Oxygen ceiling for nitride stability in high-temperature N2

When an oxidised 4H-SiC wafer is annealed in nitrogen, residual oxygen competes with nitrogen for silicon. This page derives the oxygen pressure above which silicon nitride is unstable against conversion to SiO2. Bulk Si3N4 serves as a proxy for Si–N bonding at the SiO2/SiC interface. The result is

p_O2* / p° = (p_N2 / p°)^(2/3) · exp[ΔG0 / (3RT)],  p° = 1 bar.

Premises and conventions

1. The reaction, as written throughout, is

Si3N4(s) + 3 O2(g) → 3 SiO2(s) + 2 N2(g).  (1)

Each side holds 3 Si, 4 N and 6 O. ΔG0 is the standard Gibbs energy change per mole of reaction (1), at temperature T and standard pressure p°.

2. Solids and gas form a closed system at fixed temperature and total pressure, with pressure–volume work only. The gas reservoir is taken so large that the reaction leaves the partial pressures unchanged.

3. The gases are ideal. We write a_N = p_N2/p° and a_O = p_O2/p°. These are pure numbers, so their logarithms are defined.

4. Si3N4 and SiO2 are pure, separate phases. Their chemical potentials are set to the standard values μ°(T), which amounts to unit activity.

5. Reaction (1) is the one reaction considered. The SiC substrate and its carbon take no part in it.

6. The pressures are those in equilibrium with the place where the nitride sits. Equating them with the pressures in the furnace gas is an extra assumption, made explicitly where it is used.

Step 1: the driving force

Let the reaction advance by dξ moles. The amounts then change by −dξ for Si3N4, −3dξ for O2, +3dξ for SiO2 and +2dξ for N2. At fixed temperature and total pressure, dG = Σ μ_i dn_i, so

dG/dξ = 3μ(SiO2) + 2μ(N2) − μ(Si3N4) − 3μ(O2) ≡ ΔG.  (2)

By the second law, a spontaneous change under premise 2 lowers G. If ΔG < 0, nitride turns into oxide. If ΔG > 0, the reverse reaction is favoured. If ΔG = 0, the two solids are in equilibrium with the gas.

Step 2: the gases

For a pure gas at constant temperature, dμ = V_m dp, where V_m is the molar volume. An ideal gas has V_m = RT/p. Integration from p° to p gives

μ(p) − μ° = ∫ (RT/p′) dp′ = RT ln(p/p°).  (3)

In an ideal mixture each component has the chemical potential of the pure gas at its own partial pressure. Therefore

μ(N2) = μ°(N2) + RT ln a_N,
μ(O2) = μ°(O2) + RT ln a_O.  (4)

Step 3: the reaction Gibbs energy

Insert (4) and premise 4 into (2). The standard terms add up to

ΔG0 = 3μ°(SiO2) + 2μ°(N2) − μ°(Si3N4) − 3μ°(O2).

The logarithmic terms are 2RT ln a_N − 3RT ln a_O. Together,

ΔG = ΔG0 + RT ln(a_N² / a_O³).  (5)

Nitrogen is a product and stands in the numerator; oxygen is a reactant and stands in the denominator. The exponents are the stoichiometric numbers.

Step 4: the ceiling

Set ΔG = 0 in (5) and call the oxygen activity there a_O*:

3 ln a_O* = 2 ln a_N + ΔG0/(RT).

Division by 3 and exponentiation give

a_O* = a_N^(2/3) · exp[ΔG0/(3RT)].  (6)

This is the stated result. The 3 in the exponent belongs to ΔG0 for three moles of O2. If ΔG0 is quoted per mole of O2 instead, it is already divided by 3, and the exponential becomes exp[ΔG0(per mole O2)/(RT)].

Step 5: which side is stable

Subtract the equilibrium condition from (5) at the same a_N and T:

ΔG = −3RT ln(a_O / a_O*).  (7)

- For a_O > a_O*, ΔG is negative and nitride converts to oxide.
- For a_O < a_O*, ΔG is positive and nitride is stable against reaction (1).

So a_O* is a ceiling for the nitride. It is also a floor for the oxide: below it, reaction (1) runs backwards and SiO2 is unstable against nitride in this two-solid model. Because (7) has a single zero, the two solids coexist in equilibrium at a_O = a_O* and at no other oxygen activity.

If a further product, such as an oxynitride, is admitted, stability of the nitride must also hold against the reaction that forms it. The condition a_O ≤ a_O* remains necessary. The ceiling (6) is then an upper bound on the oxygen activity at which Si3N4 can be stable.

Consequences

Nitrogen pressure. At fixed temperature the ceiling grows as p_N2^(2/3). Eight times the nitrogen pressure raises it by a factor of 4. Compressing a gas of fixed composition has a different effect: its oxygen pressure grows in proportion to p_N2, faster than the ceiling. The largest tolerable ratio is

p_O2*/p_N2 = a_N^(−1/3) · exp[ΔG0/(3RT)],  (8)

which falls as pressure rises. Compression at fixed purity therefore favours oxidation.

Temperature. The Gibbs–Helmholtz relation is d(ΔG0/T)/dT = −ΔH0/T², with ΔH0 the standard reaction enthalpy. Applied to the logarithm of (6) at fixed p_N2, it gives

d ln a_O*/dT = −ΔH0/(3RT²).  (9)

If the reaction is exothermic (ΔH0 < 0), the ceiling rises with temperature.

Interfacial bonding. Suppose the Si–N bonding at the interface has a Gibbs energy higher than bulk Si3N4 by γ per mole of Si3N4 units, with γ independent of the gas pressures. The nitride is a reactant, so ΔG0 is replaced by ΔG0 − γ, and

a_O*(interface) = a_O*(bulk) · exp[−γ/(3RT)].  (10)

A positive γ lowers the ceiling and a negative γ raises it. Using bulk Si3N4 as the proxy means setting γ = 0.

Numerical illustration: 1 bar N2 at 1400 °C

Consider a model nitride–oxide couple that obeys reaction (1), representing the interface of SiO2 on 4H-SiC. Its assumed reaction enthalpy is ΔH0 = −2000 kJ/mol and its assumed reaction entropy is ΔS0 = −200 J/(mol K), both per mole of reaction (1). The numbers below belong to this model.

The temperature is T = (1400 + 273.15) K = 1673.15 K, so

ΔG0 = ΔH0 − TΔS0 = −1665 kJ/mol,
ΔG0/(3RT) = −39.90.

With p_N2 = 1 bar, a_N = 1 and the prefactor in (6) is 1. The ceiling is

p_O2* = 4.67 × 10⁻¹⁸ bar.

Now take nitrogen with an oxygen impurity of p_O2/p_N2 = 10⁻⁶, and assume that the oxygen activity at the interface equals that of this gas. The activity exceeds the ceiling by a factor of 2.14 × 10¹¹. Equation (7) gives

ΔG = −1090 kJ/mol,

which is negative: the model nitride is unstable and converts to oxide. For the nitride to be stable, the local oxygen activity would have to be lower than that of the gas by at least the factor just given.

To see the effect of the proxy, assume an interfacial excess of γ = 100 kJ/mol. Equation (10) multiplies the ceiling by 0.0911, which lowers it to 4.26 × 10⁻¹⁹ bar.

The plot below shows both ceilings against temperature at p_N2 = 1 bar, for γ = 0 and γ = 100 kJ/mol, with ΔH0 and ΔS0 held at their assumed values; the horizontal line is the oxygen activity of the gas with p_O2/p_N2 = 10⁻⁶. Both ceilings rise with temperature but stay far below that line over the whole range, so neither heating within this range nor the assumed γ makes the model nitride stable in this gas.

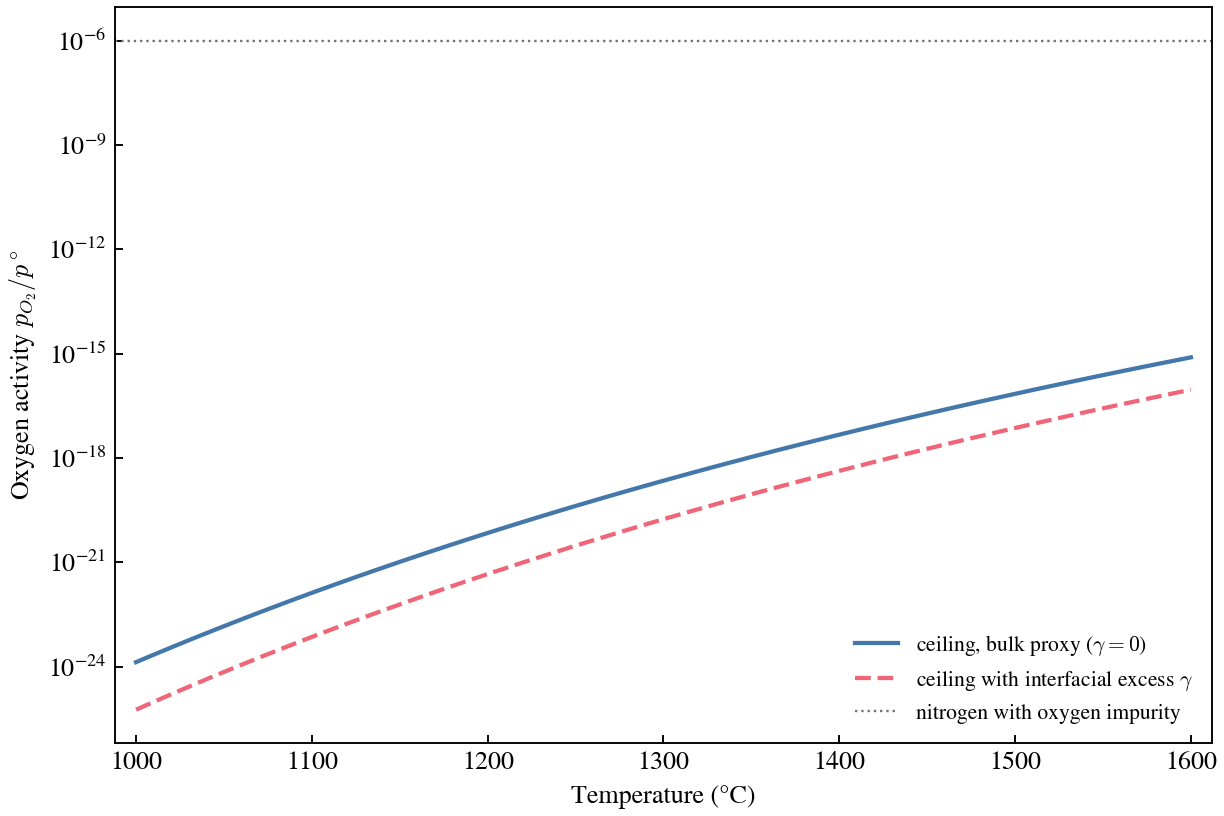

